# Plateau velocity for Knudsen transport in a parabolic crack

A crack that needs gas molecules to break each bond cannot outrun its supply of them. When supply sets the pace, the crack velocity follows from two counts: molecules arriving per second and molecules used per unit of advance. This guide derives that velocity for a crack whose faces form a parabola and whose gas moves by collisions with the walls. At each prompt, write down your answer before reading on.

## Premises and conventions

The coordinate $x$ is the distance behind the crack tip, measured into the open crack. The full distance between the two faces is $d(x)$. The number of reactive molecules per unit volume is $c(x)$.

1. **Elasticity.** The solid is linear elastic and isotropic. The crack is loaded in mode I with stress intensity factor $K$, its faces are free of traction, and the near-tip field describes the opening for $x_0\le x\le L$. The modulus is $E'=E$ in plane stress and $E'=E/(1-\nu^2)$ in plane strain.
2. **Transport.** The temperature is uniform. The crack is treated locally as a slot with parallel walls, and $c$ is uniform across the opening and along the front. Molecules collide with the walls rather than with each other, and the local diffusivity is $D=qd$, where $q$ is a constant velocity. The walls between $x_0$ and $L$ neither hold nor consume molecules.
3. **Ends.** At the outer end $c(L)=c_0$. At the inner cutoff $c(x_0)=0$, because the reaction takes up molecules as fast as they arrive.
4. **Consumption.** The crack plane has $N$ bonds per unit area, counted once and not once per face. Each broken bond uses $n$ molecules, and every molecule that reaches $x_0$ is used in this way.
5. **Steady motion.** The tip advances at constant velocity $v$, and the profiles $c(x)$ and $d(x)$ travel with it.

"Plateau velocity" here means the velocity set by supply under these premises.

## Step 1: the shape of the crack

The mode I near-tip field gives the displacement normal to the crack plane as

$$u_y=\frac{K}{2\mu}\sqrt{\frac{r}{2\pi}}\,\sin\frac{\theta}{2}\left[\kappa+1-2\cos^2\frac{\theta}{2}\right],$$

where $\mu=E/[2(1+\nu)]$ is the shear modulus, $\kappa=3-4\nu$ in plane strain and $\kappa=(3-\nu)/(1+\nu)$ in plane stress.

**Predict:** what remains of this expression on the upper face, where $\theta=\pi$ and $r=x$?

The sine becomes 1 and the cosine vanishes, so $u_y=K(\kappa+1)\sqrt{x/2\pi}/(2\mu)$. In plane strain,

$$\frac{\kappa+1}{2\mu}=\frac{4(1-\nu)(1+\nu)}{E}=\frac{4}{E'}.$$

In plane stress, $\kappa+1=4/(1+\nu)$, and the same ratio is $4/E=4/E'$. The lower face moves by the same amount in the opposite direction. The full opening is therefore twice the displacement of one face:

$$d(x)=\frac{8K}{E'}\sqrt{\frac{x}{2\pi}}.$$

Squaring gives a parabola,

$$d^2=b\,x,\qquad b=\frac{32K^2}{\pi E'^2}.$$

The length $b$ collects all the mechanics that the transport problem needs.

## Step 2: the flow through one cross-section

Fick's law gives a flux density $D\,dc/dx$ directed toward the tip, since $c$ grows with $x$. We want the number of molecules passing per unit time and per unit length of crack front.

**Predict:** with which power of the opening does this flow scale at a given concentration gradient?

The area of the slot per unit front length is $d$. The diffusivity supplies another factor $d$. The flow relative to the walls is

$$D\,d\,\frac{dc}{dx}=q\,d^2\frac{dc}{dx}=q\,b\,x\,\frac{dc}{dx}.$$

One power of $d$ comes from the area and one from the diffusivity. Together they turn the square root of the crack shape into a simple factor $x$.

## Step 3: conservation around a moving tip

Let $X$ be a coordinate fixed to the solid, with the tip at $X=vt$. Then $x=vt-X$. A unit length of crack holds $cd$ molecules per unit front length, so conservation reads

$$\frac{\partial(cd)}{\partial t}=\frac{\partial}{\partial X}\left(q\,d^2\frac{\partial c}{\partial X}\right).$$

**Predict:** how does this equation look when $c$ and $d$ depend on $X$ and $t$ through $x$ alone?

The chain rule gives $\partial/\partial t\to v\,d/dx$ and $\partial/\partial X\to-d/dx$. The two minus signs on the right cancel:

$$v\,\frac{d(cd)}{dx}=\frac{d}{dx}\left(q\,d^2\frac{dc}{dx}\right).$$

One integration yields

$$q\,d^2\frac{dc}{dx}-v\,c\,d=I,$$

with a constant $I$. At $x_0$ the concentration is zero, so $I$ is the rate at which molecules arrive there.

Now count the demand. In unit time the tip uncovers an area $v$ per unit front length. That area contains $Nv$ bonds, which use $nNv$ molecules. Hence $I=nNv$, and

$$q\,b\,x\,\frac{dc}{dx}=v\,(nN+c\,d).$$

The term $nN$ is the demand of the bonds. The term $cd$ is the gas needed to fill the newly opened crack.

## Step 4: integrate the supply

Take the further premise $c_0\,d(L)\ll nN$, so that the filling term is dropped. Step 6 derives a bound on the change this makes. The balance becomes

$$q\,b\,x\,\frac{dc}{dx}=nNv.$$

**Predict:** the right side is constant. Is the concentration profile linear, a square root or logarithmic?

Division by $x$ gives $dc/dx=nNv/(qbx)$. Integration from $x_0$, where $c=0$, gives a logarithm:

$$c(x)=\frac{nNv}{q\,b}\ln\frac{x}{x_0}.$$

The outer condition $c(L)=c_0$ fixes the velocity:

$$v=\frac{q\,b\,c_0}{nN\ln(L/x_0)}.$$

Inserting $b$ gives the result:

$$\boxed{\,v=\frac{32\,q\,c_0K^2}{\pi E'^2\,n\,N\ln(L/x_0)}\,}$$

The units agree. The product $q\,b\,c_0$ has units of (m/s)(m)(1/m³), or 1/(m s). Division by $nN$ in 1/m² leaves m/s.

## Step 5: read the result

**Predict:** at what distance from the tip has the concentration fallen to half of $c_0$?

With the velocity inserted, the profile is

$$\frac{c(x)}{c_0}=\frac{\ln(x/x_0)}{\ln(L/x_0)}.$$

This equals $1/2$ at $x=\sqrt{x_0L}$, the geometric mean of the two cutoffs. The logarithm also shows why an inner cutoff is needed: for $x_0\to0$ at fixed $L$, it grows without limit and the calculated velocity tends to zero.

Compared with a straight line between the same end values, the logarithmic profile rises steeply near the inner cutoff and flattens farther out. Both are plotted against $x/x_0$ for an assumed fixed ratio $L/x_0=$ 100. At the geometric mean of the cutoffs, where the logarithmic profile has reached $1/2$, the straight line has reached only 0.091.

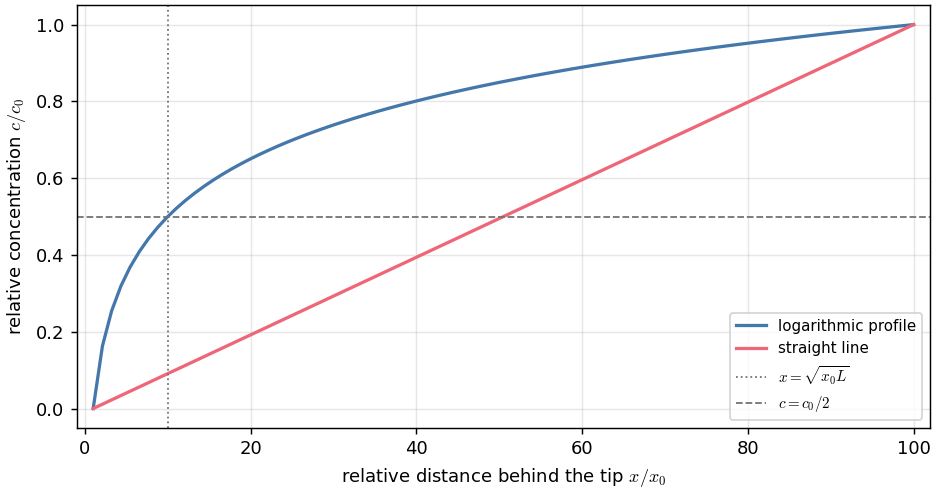

**Predict:** if $K$ doubles while $q$, $c_0$, $E'$, $n$, $N$ and both cutoffs stay fixed, what happens to $v$?

It becomes four times as large. The "plateau" is thus not independent of load in this model. With the Irwin relation $G=K^2/E'$ for the energy release rate, the same law is linear in $G$:

$$v=\frac{32\,q\,c_0\,G}{\pi E'\,n\,N\ln(L/x_0)}.$$

Suppose instead that the cutoffs are set by fixed openings $d_0=d(x_0)$ and $d_L=d(L)$. Both distances then shift with load, but $x=d^2/b$ gives $L/x_0=(d_L/d_0)^2$. The ratio does not depend on $K$, and

$$v=\frac{16\,q\,c_0K^2}{\pi E'^2\,n\,N\ln(d_L/d_0)}.$$

The square law in $K$ survives this change of condition.

## Step 6: bound the dropped term

Let $v_s$ be the velocity when the filling term is kept:

$$q\,b\,x\,\frac{dc}{dx}=v_s(nN+c\,d).$$

**Predict:** is $v_s$ larger or smaller than $v$?

At $x_0$ the concentration is zero and its slope is positive. It cannot return to zero farther out, because the slope would be positive there too. So $c$ rises steadily from 0 to $c_0$. The opening also rises with $x$, which gives $0\le cd\le c_0d(L)$. Dividing the balance by $x$ and integrating from $x_0$ to $L$ gives

$$q\,b\,c_0=v_s\int_{x_0}^{L}\frac{nN+c\,d}{x}\,dx.$$

The integral lies between $nN\ln(L/x_0)$ and $(1+\varepsilon)\,nN\ln(L/x_0)$, where

$$\varepsilon=\frac{c_0\,d(L)}{nN}.$$

Therefore

$$\frac{v}{1+\varepsilon}\le v_s\le v.$$

Filling the crack costs molecules and lowers the velocity, by a fraction of at most $\varepsilon/(1+\varepsilon)$.

## Numerical illustration: organosilicate glass in nearly dry nitrogen

Consider a model film of dense organosilicate glass. Water is the reactive molecule, and nitrogen is taken not to react. The conditions are a temperature of 300 K, a nitrogen pressure of 100 kPa, a water partial pressure of 1 Pa and an energy release rate of 1.5 J/m².

The model uses these assumed parameters:

| Quantity | Assumed value |
|---|---|
| Modulus $E'$ | 15 GPa |
| Bonds per area $N$ | 5 nm⁻² |
| Molecules per bond $n$ | 1 |
| Inner cutoff $x_0$ | 5 nm |
| Outer cutoff $L$ | 500 nm |
| Centre distance at a water–nitrogen collision $\sigma$ | 0.35 nm |

A further assumption is $q=\bar u/3$, where $\bar u=\sqrt{8k_BT/(\pi m)}$ is the Maxwellian mean speed of a water molecule of mass $m=$ 18.015 amu.

**Mechanics.** The Irwin relation gives $K=\sqrt{GE'}=$ 0.150 MPa m$^{1/2}$, and then $b=$ 1.02 nm. The opening is 2.26 nm at $x_0$ and 22.6 nm at $L$.

**Gas.** The mean speed is 594 m/s, so $q=$ 198 m/s. The ideal gas law gives $c_0=p_w/(k_BT)=$ 2.41 × 10²⁰ m⁻³, where $p_w$ is the water partial pressure.

**Predict:** which two lengths must be compared to test the premise of wall collisions?

They are the opening and the mean free path. For a trace of hard-sphere molecules in a Maxwellian gas of number density $n_g$ and molecular mass $m_g$,

$$\lambda=\frac{1}{n_g\pi\sigma^2\sqrt{1+m/m_g}}.$$

With $m_g=$ 28.014 amu and $n_g$ from the nitrogen pressure, $\lambda=$ 84.0 nm. The largest opening, at $L$, is less than one third of this length.

The slot premise can be tested as well. The slope $d'(x)=\tfrac12\sqrt{b/x}$ is largest at $x_0$, where it equals 0.226, which is below $1/4$.

**Velocity.** The boxed formula gives

$v=$ 2.11 × 10⁻⁶ m/s.

The filling parameter is $\varepsilon=$ 1.09 × 10⁻⁶, so keeping the gas stored in the crack would lower this velocity by a fraction smaller than that. The concentration reaches half its outer value at $x=$ 50 nm. These values belong to the model film with its assumed parameters. Within that model, doubling the water partial pressure at fixed load doubles $c_0$ and hence the plateau velocity.